# Kramers spectrum and efficiency of a thick X-ray anode

An electron that enters a thick anode with kinetic energy $E_0$ and stops there radiates a continuous spectrum. Let $Y(E)$ be the mean energy radiated per incident electron and per unit photon energy $E$, summed over all directions. $Y$ is an energy divided by an energy, so it has no unit. The number of photons per electron and unit photon energy is $Y(E)/E$. For an anode of atomic number $Z$ the result is

$$
Y(E)=\kappa\,(E_0-E)\quad (0<E<E_0),\qquad \eta=\frac{1}{E_0}\int_0^{E_0}Y\,dE=\frac{\kappa E_0}{2},\qquad \kappa\propto Z .
$$

Here $\eta$ is the efficiency: radiated energy divided by the kinetic energy brought in. The spectrum is a straight line that reaches zero at $E=E_0$, and the efficiency is proportional to $ZE_0$.

## Two laws for a thin layer

Let $T$ be the current kinetic energy of the electron, $x$ the path length along its track, and $n$ the number of atoms per volume. The track may bend, since $x$ is measured along it.

**Radiation.** Per unit path and unit photon energy, the electron radiates the energy

$$
J(E,T)=\frac{nAZ^2}{T}\ \text{ for } E<T,\qquad J=0\ \text{ for } E\ge T .
$$

At fixed $T$ this spectrum is flat up to the electron's whole kinetic energy.

**Slowing down.** Per unit path, collisions with the electrons of the anode take away the mean energy

$$
S(T)=\frac{nBZ}{T}.
$$

The constants $A$ and $B$ depend on neither $T$, $E$ nor $Z$. Below the threshold $E<T$, the quotient of the two laws is

$$
\frac{J}{S}=\frac{A}{B}\,Z\equiv\kappa .
$$

The density and the kinetic energy have cancelled. Both routes below start from these two laws, but they describe the slowing down differently.

### Values of the constants

Kramers' semiclassical cross-section, for a nonrelativistic electron and an unscreened nucleus with the Gaunt factor set to one, gives

$$
A=\frac{8\pi}{3\sqrt3}\,\alpha\,r_e^2\,mc^2 .
$$

Here $\alpha$ is the fine-structure constant, $r_e$ the classical electron radius and $m$ the electron mass. The nonrelativistic Bethe stopping power, with its logarithm replaced by a constant $L$, gives

$$
B=2\pi r_e^2\,(mc^2)^2L .
$$

Division yields

$$
\kappa=\frac{4\alpha}{3\sqrt3\,L}\,\frac{Z}{mc^2}.
$$

## Route 1: follow the energy along the path

Treat the slowing down as continuous and without scatter, so that $T$ is a definite function of $x$:

$$
\frac{dT}{dx}=-\frac{nBZ}{T}.
$$

Multiply by $2T$. The left side becomes $d(T^2)/dx$, and the right side becomes the constant $-2nBZ$. With $T(0)=E_0$,

$$
T(x)=\sqrt{E_0^2-2nBZx}.
$$

A photon of energy $E$ can be emitted while $T>E$, which means up to the path length

$$
x_E=\frac{E_0^2-E^2}{2nBZ}.
$$

Add the contributions of all layers up to $x_E$:

$$
Y(E)=\int_0^{x_E}\frac{nAZ^2}{\sqrt{E_0^2-2nBZx}}\,dx .
$$

The derivative of $-\sqrt{E_0^2-2nBZx}$ with respect to $x$ is $nBZ/\sqrt{E_0^2-2nBZx}$. Therefore

$$
Y(E)=\frac{AZ}{B}\Big[-\sqrt{E_0^2-2nBZx}\,\Big]_0^{x_E}
=\frac{AZ}{B}\,(E_0-E)=\kappa(E_0-E).
$$

At the upper limit the root equals $E$, and at the lower limit it equals $E_0$.

The radiated energy per electron is the area of a triangle:

$$
\int_0^{E_0}\kappa(E_0-E)\,dE=\frac{\kappa E_0^2}{2}.
$$

Division by $E_0$ gives $\eta=\kappa E_0/2$.

## Route 2: count random collisions

Now let the electron lose energy in separate random collisions. $T$ is no longer the same function of $x$ for all electrons, and no differential equation is solved.

**The model.** Number the flights between collisions $k=0,1,2,\dots$ and let $T_k$ be the energy during flight $k$, with $T_0=E_0$. The collision that ends the flight takes a random loss $w_k$, so

$$
T_{k+1}=T_k-w_k .
$$

Every loss lies between a smallest value $w_{\min}>0$ and a largest value $w_{\max}$. When less than $w_{\min}$ is left, the next collision takes all of it. The electron thus stops after a finite number of collisions.

Let $\bar w(T)$ be the mean loss in a collision at energy $T$. The flight lengths are exponentially distributed with mean $\lambda(T)$. The mean loss per unit path must equal the stopping power, hence $\lambda(T)=\bar w(T)/S(T)$.

**Emission in one flight.** During flight $k$ the energy is constant. For $E<T_k$, the mean energy radiated per unit photon energy in this flight is

$$
J\,\lambda(T_k)=\frac{J}{S}\,\bar w(T_k)=\kappa\,\bar w(T_k).
$$

**The spectrum.** Sum over the flights with $T_k>E$ and average over all histories, written $\langle\dots\rangle$:

$$
Y(E)=\kappa\Big\langle\sum_{T_k>E}\bar w(T_k)\Big\rangle
=\kappa\Big\langle\sum_{T_k>E}w_k\Big\rangle .
$$

The second step holds because $T_k$ is settled before $w_k$ is drawn. Given $T_k$, the average of $w_k$ is $\bar w(T_k)$.

The last sum is the whole energy lost until the electron first has an energy $T_{\text{out}}\le E$. Consequently

$$
Y(E)=\kappa\,\big(E_0-\langle T_{\text{out}}\rangle\big).
$$

Before its last counted collision the electron had more than $E$, and that collision took at most $w_{\max}$. So $E-w_{\max}<T_{\text{out}}\le E$, and

$$
\kappa(E_0-E)\le Y(E)<\kappa(E_0-E+w_{\max}).
$$

As $w_{\max}\to0$ at fixed $S(T)$, both bounds meet at $\kappa(E_0-E)$.

**The efficiency.** The spectrum of flight $k$ is flat and has width $T_k$, so the flight radiates the mean energy $\kappa\,\bar w(T_k)\,T_k$. The same averaging argument gives the total $\kappa\langle\sum_k w_kT_k\rangle$. From $T_{k+1}=T_k-w_k$,

$$
T_k^2-T_{k+1}^2=2w_kT_k-w_k^2 .
$$

Summed over all collisions, the left side telescopes to $E_0^2$. Thus

$$
\eta=\frac{\kappa}{E_0}\Big\langle\sum_k w_kT_k\Big\rangle
=\frac{\kappa E_0}{2}\left(1+\frac{\langle\sum_k w_k^2\rangle}{E_0^2}\right).
$$

Since $\sum_k w_k^2\le w_{\max}\sum_k w_k=w_{\max}E_0$, the correction in the bracket is at most $w_{\max}/E_0$. It vanishes in the same limit, which leaves $\eta=\kappa E_0/2$.

## Model of a tungsten anode at 50 kV

Take $Z=74$, $E_0=eV=50$ keV and an assumed constant $L=4$. The numbers below belong to this model. It gives

$$
\kappa=2.03 × 10⁻⁴\ \text{keV}^{-1},\qquad \eta=0.508\ \%.
$$

With a tube current of 1.0 mA the electrical power is 50 W. The continuous radiation generated inside the anode carries 254 mW.

| Photon energy (keV) | $Y$ | Photons per electron and keV |
|---|---|---|
| 10 | 0.00813 | 8.13 × 10⁻⁴ |
| 25 | 0.00508 | 2.03 × 10⁻⁴ |
| 40 | 0.00203 | 5.08 × 10⁻⁵ |

For an assumed largest loss of 0.1 keV, the bound of Route 2 limits the relative increase of $\eta$ to 0.200 %.

### What a higher voltage brings

Three scaling rules follow from the straight line.

- **At fixed current**, the number of electrons per second is fixed. The total radiated power then grows as $E_0^2$, and the power per unit photon energy at $E$ grows as $E_0-E$.
- **At fixed electrical power**, the number of electrons per second falls as $1/E_0$. The power per unit photon energy then varies as $1-E/E_0$.
- **The share of the radiated energy above $E$** is the area of the smaller triangle divided by that of the whole one, $(1-E/E_0)^2$. Above $E_0/2$ lies one quarter.

Raise the voltage from 50 to 60 kV and look at a photon energy of 10 keV. At fixed current the spectral power rises by the factor 1.25, and the total radiated power by 1.44. At fixed electrical power the spectral power rises by the factor 1.04.

The plot below shows the generated power per unit photon energy for the tungsten model with $L=4$, starting from 50 kV and 1.0 mA. Raising the voltage to 60 kV at fixed current shifts the line upward parallel to itself. At a fixed electrical power of 50 W the line instead turns about its value at $E=0$, so the gain is small at low photon energies and grows toward the old endpoint.

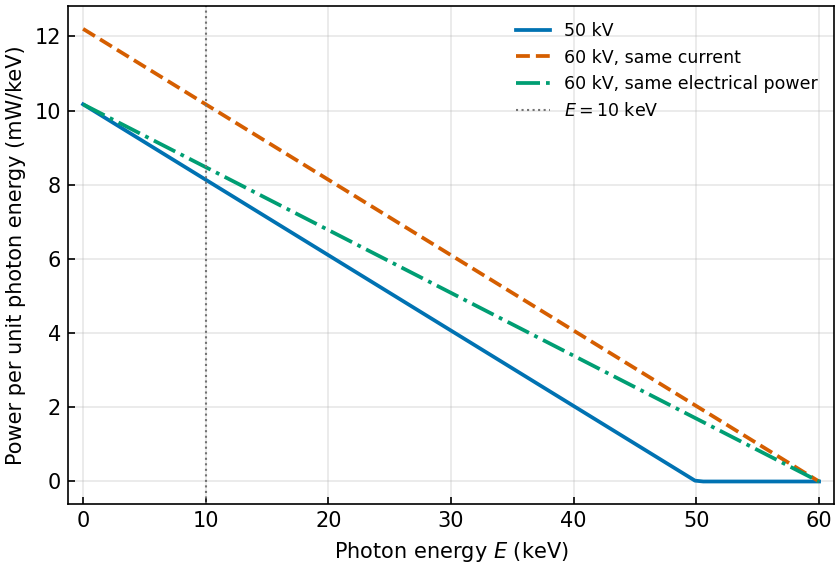

## What each route assumes

**Both routes** use these premises:

- The thin-layer spectrum is flat up to $E=T$, with strength proportional to $Z^2/T$.
- The stopping power is proportional to $Z/T$ down to $T=0$. This includes a constant $L$ that is the same for every $Z$.
- Each electron stops inside the anode, so none leaves through the surface.
- $Y$ counts radiation where it is generated. Absorption on the way out is left out, as are characteristic lines and radiation from secondary electrons.
- Radiation does not slow the electron.

The size of the last omission follows from the model. The energy radiated per unit path is $JT$, which is $\kappa T$ times the collision loss $S$. At $T=E_0$ this ratio is 1.02 %. If the mean radiative loss is added to $S$ as a continuous loss, the integrand of $Y=\int_E^{E_0}\kappa\,dT$ is divided by $1+\kappa T$. Because $1/(1+\kappa T)\ge1-\kappa E_0$ for $0\le T\le E_0$, $Y$ falls by at most the fraction $\kappa E_0$.

**Route 1 alone** assumes that all electrons of equal starting energy have the same energy after the same path. It uses the explicit function $T(x)$, and it delivers the path length $x_E$ at which emission at $E$ ends.

**Route 2 alone** assumes exponentially distributed flights, constant energy during a flight and losses bounded by $w_{\max}$. It allows electrons to have different energies after the same path. The straight line follows in the limit $w_{\max}\to0$, and for finite losses the route supplies bounds on both the spectrum and the efficiency.